# Do ripples on a current-carrying void face grow, or do they travel?

**Question.** A large void in a metal line has a flat face, and the current runs parallel to that face. The electron wind pushes surface atoms along $+x$ with a force $F$. I put a small ripple $e^{ikx+st}$ on the face and want $s(k)$ for isotropic surface mobility. Does the wind amplify the ripple? If the ripple moves, does it go with the atoms or against them? And where does the $|k|$ in the wind term come from?

---

## Answer

The growth exponent is

$$
s(k)= iMF\,k|k|-M\Omega\gamma\,k^4 .
$$

The wind term is imaginary, so it moves the ripple and leaves its amplitude alone. The motion is against the force on the atoms, with a speed proportional to $|k|$. The capillary term is real and negative, so it damps the ripple. The factor $|k|$ comes from the electric field inside the metal, which has to bend around the ripple. Here is the derivation.

### Premises and conventions

1. **Geometry.** The metal fills $y<h(x,t)$ and the void lies above it. Nothing depends on $z$. The face is infinitely long and the metal infinitely deep; a finite depth is treated further down. The ripple is shallow, $|kh|\ll1$, and I keep terms of first order in $h$.
2. **Conduction.** The metal is ohmic with uniform conductivity, the void is insulating, and the field is the steady one for the instantaneous shape.
3. **Transport.** Atoms move along the surface alone. There is no bulk diffusion, evaporation or deposition. Temperature and surface mobility are uniform, and the mobility doesn't depend on surface orientation.
4. **Wind force.** The force that the current exerts on a surface atom is proportional to the local tangential electric field. On the flat face it equals $F>0$ along $+x$. Electrons therefore flow along $+x$ and the conventional current along $-x$.
5. **Capillarity.** The surface energy $\gamma$ per area is isotropic, and the metal carries no stress. Each atom occupies a volume $\Omega$.

Let $\nu$ be the number of mobile atoms per surface area and $D$ their diffusivity. By the Nernst–Einstein relation a force $f$ on each atom drives $\nu Df/(k_BT)$ atoms per unit time and unit length in $z$. Multiplied by $\Omega$, this becomes a volume flux

$$
q=Mf,\qquad M=\frac{\Omega\nu D}{k_BT}.
$$

So $M$ already contains one factor $\Omega$. Its unit is m²/(N s), and that of $q$ is m²/s.

### Step 1: conservation of material

Take two fixed vertical planes at $x_1<x_2$. Atoms cross them along the surface alone, so the volume between them, per unit length in $z$, changes at the rate

$$
\frac{d}{dt}\int_{x_1}^{x_2}h\,dx=q(x_1)-q(x_2).
$$

This holds for every pair of planes, which gives

$$
\partial_t h=-\partial_x q. \tag{1}
$$

No small-slope approximation has been used here.

The force along the surface is the tangential wind force $F_t$ minus the gradient of the chemical potential $\mu$ along the arc length $\ell$, counted in the direction of increasing $x$:

$$
q=M\left(F_t-\partial_\ell\mu\right),\qquad \partial_\ell=\frac{1}{\sqrt{1+h_x^2}}\,\partial_x. \tag{2}
$$

Subscripts $x$ and $y$ on $h$ and on the potential denote derivatives. Two things are now needed to first order: $\mu$ and $F_t$.

### Step 2: the chemical potential

The surface energy per unit length in $z$ is

$$
U=\gamma\int\sqrt{1+h_x^2}\,dx .
$$

Change the profile by $\delta h$, which vanishes at the ends or is periodic. Then, after integration by parts,

$$
\delta U=\gamma\int\frac{h_x\,\delta h_x}{\sqrt{1+h_x^2}}\,dx
=-\gamma\int\partial_x\!\left(\frac{h_x}{\sqrt{1+h_x^2}}\right)\delta h\,dx .
$$

The factor in front of $\delta h\,dx$ is the energy per added volume. One atom adds the volume $\Omega$, so, measured from the flat face,

$$
\mu=-\Omega\gamma\,\partial_x\!\left(\frac{h_x}{\sqrt{1+h_x^2}}\right)= -\Omega\gamma\,h_{xx}+O(h^3). \tag{3}
$$

At a crest of the metal $h_{xx}<0$, hence $\mu>0$: capillarity drives atoms away from crests.

### Step 3: the field along the rippled face

Let the field on the flat face be $E_0$ along $x$, with its sign included. By premise 4, $E_0$ has the sign opposite to that of the current carriers' motion, but this sign will cancel. Write the potential as

$$
\phi=-E_0x+\phi_1 ,
$$

where $\phi_1$ is of first order in $h$. Steady conduction with uniform conductivity requires $\nabla^2\phi=0$, hence $\nabla^2\phi_1=0$ in the metal.

No current enters the void, so the normal derivative of $\phi$ vanishes on $y=h$. A normal vector is $(-h_x,1)$, and the condition reads

$$
\phi_y=h_x\phi_x\quad\text{on } y=h .
$$

On the right, $h_x$ is already of first order, so $\phi_x$ may be replaced by $-E_0$. On the left, moving the evaluation point from $y=h$ to $y=0$ changes $\partial_y\phi_1$ by a term of second order. Thus

$$
\partial_y\phi_1\big|_{y=0}=-E_0h_x. \tag{4}
$$

Now take $h=\hat h\,e^{ikx}$ with real $k\neq0$. The equations are linear with real coefficients, so the real part is the physical profile. A harmonic function with this $x$ dependence that vanishes deep in the metal, $y\to-\infty$, is

$$
\phi_1=A\,e^{ikx+|k|y}.
$$

This is where $|k|$ enters: the disturbance has to decay into the metal for either sign of $k$. Condition (4) gives

$$
|k|A=-ikE_0\hat h\quad\Longrightarrow\quad A=-iE_0\frac{k}{|k|}\hat h .
$$

The tangential field on the surface is

$$
E_t=\frac{-\phi_x-h_x\phi_y}{\sqrt{1+h_x^2}} .
$$

Both $h_x\phi_y$ and the correction from the square root are of second order. What remains is

$$
E_t=E_0-ikA\,e^{ikx}=E_0\left(1-|k|h\right).
$$

The wind force is proportional to $E_t$ and equals $F$ when $E_t=E_0$. Therefore

$$
F_t=F\,\frac{E_t}{E_0}=F\left(1-|k|h\right). \tag{5}
$$

The sign of $E_0$ has dropped out. The force is weaker on crests of the metal and stronger in its troughs.

### Step 4: the dispersion relation

To first order $\partial_\ell\mu=\partial_x\mu$, because $\mu$ itself is of first order. Inserting (3) and (5) into (2) gives

$$
q=MF-MF|k|h+M\Omega\gamma\,h_{xxx}.
$$

The constant $MF$ is the steady flux along a flat face. Its derivative is zero, so the flat face stays flat. For the ripple, (1) gives

$$
\partial_t h=MF|k|\,h_x-M\Omega\gamma\,h_{xxxx}.
$$

With $h\propto e^{ikx+st}$, each $x$ derivative gives a factor $ik$, and $(ik)^4=k^4$. Hence

$$
\boxed{\,s(k)=iMF\,k|k|-M\Omega\gamma\,k^4\,}
$$

Also $s(-k)=s(k)^*$, so real profiles remain real.

### Which way does the ripple move?

Take $k>0$ and an initial profile $h=a\cos kx$. The real part of the solution is

$$
h(x,t)=a\,e^{-M\Omega\gamma k^4t}\cos\!\left(kx+MFk^2t\right). \tag{6}
$$

The crest that starts at $x=0$ sits at $x=-MFkt$. The phase velocity for either sign of $k$ is

$$
c=-MF|k| .
$$

The atoms are pushed along $+x$ and the ripple travels along $-x$. The flux shows why. Its wind part, $-MF|k|h$, has its minimum on the crest.

- On the flank facing $-x$, the flux falls on the way to the crest. More material arrives than leaves, and this flank rises.
- On the flank facing $+x$, the flux increases away from the crest. More material leaves than arrives, and this flank sinks.
- On the crest itself, the flux has zero slope. The wind neither raises nor lowers it at that instant.

The pattern therefore shifts toward $-x$ without a change of height.

The speed depends on wavelength, so the waves are dispersive. With $\gamma=0$ the wave is undamped and has the form $e^{i(kx-\omega t)}$ with $\omega=-MFk|k|$. Its group velocity is

$$
\frac{d\omega}{dk}=-2MF|k|=2c .
$$

### Why a sum of ripples isn't amplified either

Let $h$ be a real profile with period $L$ and zero mean, and let $\mathcal K$ be the operator that multiplies each component $e^{ikx}$ by $|k|$. The linear equation for a general profile is

$$
\partial_t h=MF\,\partial_x\mathcal K h-M\Omega\gamma\,h_{xxxx}.
$$

Multiply by $h$ and integrate over one period. With $h=\sum_k\hat h_ke^{ikx}$, the wind term contributes

$$
MF\int_0^L h\,\partial_x\mathcal K h\,dx=MFL\sum_k ik|k|\,|\hat h_k|^2=0 .
$$

The sum vanishes because $k|k|$ is odd, while $|\hat h_{-k}|=|\hat h_k|$ for a real profile. Two integrations by parts in the capillary term leave

$$
\frac{d}{dt}\int_0^L\frac{h^2}{2}\,dx=-M\Omega\gamma\int_0^L h_{xx}^2\,dx\le0 .
$$

Under the stated premises, the mean square height of any shallow periodic profile cannot grow, whatever the strength of the wind.

### Wave or overdamped ripple?

The wind turns the phase at the rate $MFk^2$, and capillarity damps the amplitude at the rate $M\Omega\gamma k^4$. The two rates are equal at

$$
k_c=\sqrt{\frac{F}{\Omega\gamma}},\qquad \lambda_c=\frac{2\pi}{k_c}=2\pi\sqrt{\frac{\Omega\gamma}{F}} .
$$

For $\lambda>\lambda_c$ the phase rate is the larger one. One period lasts $\tau=2\pi/(MFk^2)$, and during it the amplitude is multiplied by

$$
e^{-M\Omega\gamma k^4\tau}=\exp\!\left(-\frac{2\pi\,\Omega\gamma k^2}{F}\right)=e^{-2\pi k^2/k_c^2}. \tag{7}
$$

The mobility cancels: it sets how fast the ripple evolves, but not how much height it loses per period.

### How deep must the metal be?

Suppose the metal ends at a flat insulating boundary $y=-H$, which doesn't move. The potential must then satisfy $\partial_y\phi_1=0$ there, and the decaying exponential is replaced by

$$
\phi_1=B\,e^{ikx}\cosh\!\big(k(y+H)\big).
$$

Condition (4) gives $B\,k\sinh(kH)=-ikE_0\hat h$. The first-order tangential field at $y=0$ becomes

$$
-\partial_x\phi_1=-E_0\,k\coth(kH)\,h .
$$

So $|k|$ in (5) is replaced by $k\coth(kH)$, which is even in $k$, and

$$
s(k)=iMF\,k^2\coth(kH)-M\Omega\gamma k^4 .
$$

For $|k|H\to\infty$, $k\coth(kH)\to|k|$ and the boxed result returns. The relative correction to the wind term is $\coth(|k|H)-1$. The wind term stays imaginary at any depth, so the absence of amplification doesn't depend on deep metal.

### Numerical illustration: a void face in a model metal line

Consider a ripple on the flat face of a large void, with these given conditions:

| Quantity | Value |
|---|---|
| temperature $T$ | 600 K |
| magnitude of the current density $j$ | 5 × 10⁶ A/cm² |
| ripple wavelength $\lambda$ | 2000 nm |
| initial amplitude $a$ | 20 nm |
| metal depth $H$ behind the face | 2000 nm |

The material is a model metal with assumed parameters:

| Assumed parameter | Value |
|---|---|
| resistivity $\rho$ | 3 × 10⁻⁸ V m/A |
| magnitude of the effective charge number $Z$ | 5 |
| atomic volume $\Omega$ | 0.012 nm³ |
| surface energy $\gamma$ | 1.5 J/m² |
| mobile atoms per area $\nu$ | 1.5 × 10¹⁹ m⁻² |
| surface diffusivity $D$ | 10⁻¹¹ m²/s |

**Force and mobility.** The field has magnitude $\rho j$, so $F=Ze\rho j$ = 1.20 × 10⁻¹⁵ N, where $e$ is the elementary charge. The mobility is $M=\Omega\nu D/(k_BT)$ = 0.217 m²/(N s).

**Validity of the expansion.** The wavenumber is $k=2\pi/\lambda$, and $ka$ = 0.0628, so the ripple is shallow. The depth correction $\coth(kH)-1$ is 7.0 × 10⁻⁶, and I use the deep-metal formula.

**Motion.** The crests move against the atomic force at $MFk$ = 0.820 nm/s. They advance by one wavelength in $\tau$ = 2440 s.

**Damping.** The amplitude falls by a factor $e$ in $1/(M\Omega\gamma k^4)$ = 2620 s. The crossover wavelength is $\lambda_c$ = 769 nm, shorter than the chosen $\lambda$, so the phase rate exceeds the damping rate.

Ripple wavelength $\lambda$ is varied in the figure, which shows the phase rate $MFk^2$ and the damping rate $M\Omega\gamma k^4$ of a shallow ripple on deep metal, with $T$ = 600 K, $j$ = 5 × 10⁶ A/cm² and the assumed material parameters held fixed. Both rates fall as the wavelength grows, but the damping rate falls more steeply. The curves cross at $\lambda_c$: damping is the faster process to the left of it, and the turning of the phase to the right.

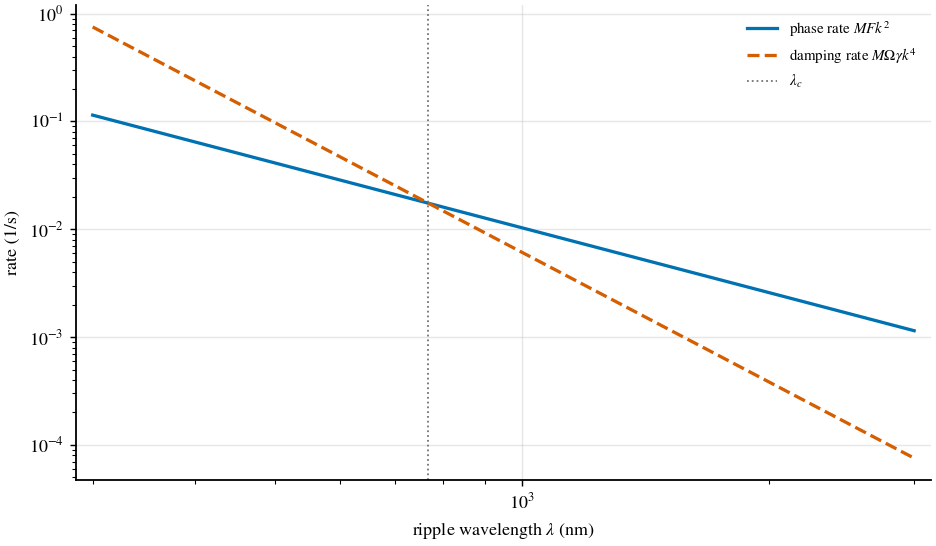

By (7), one period multiplies the amplitude by 0.395. In this model, the ripple has then moved one wavelength toward $-x$, and its amplitude has dropped from 20 nm to 7.90 nm. The wind caused the displacement and capillarity the loss of height.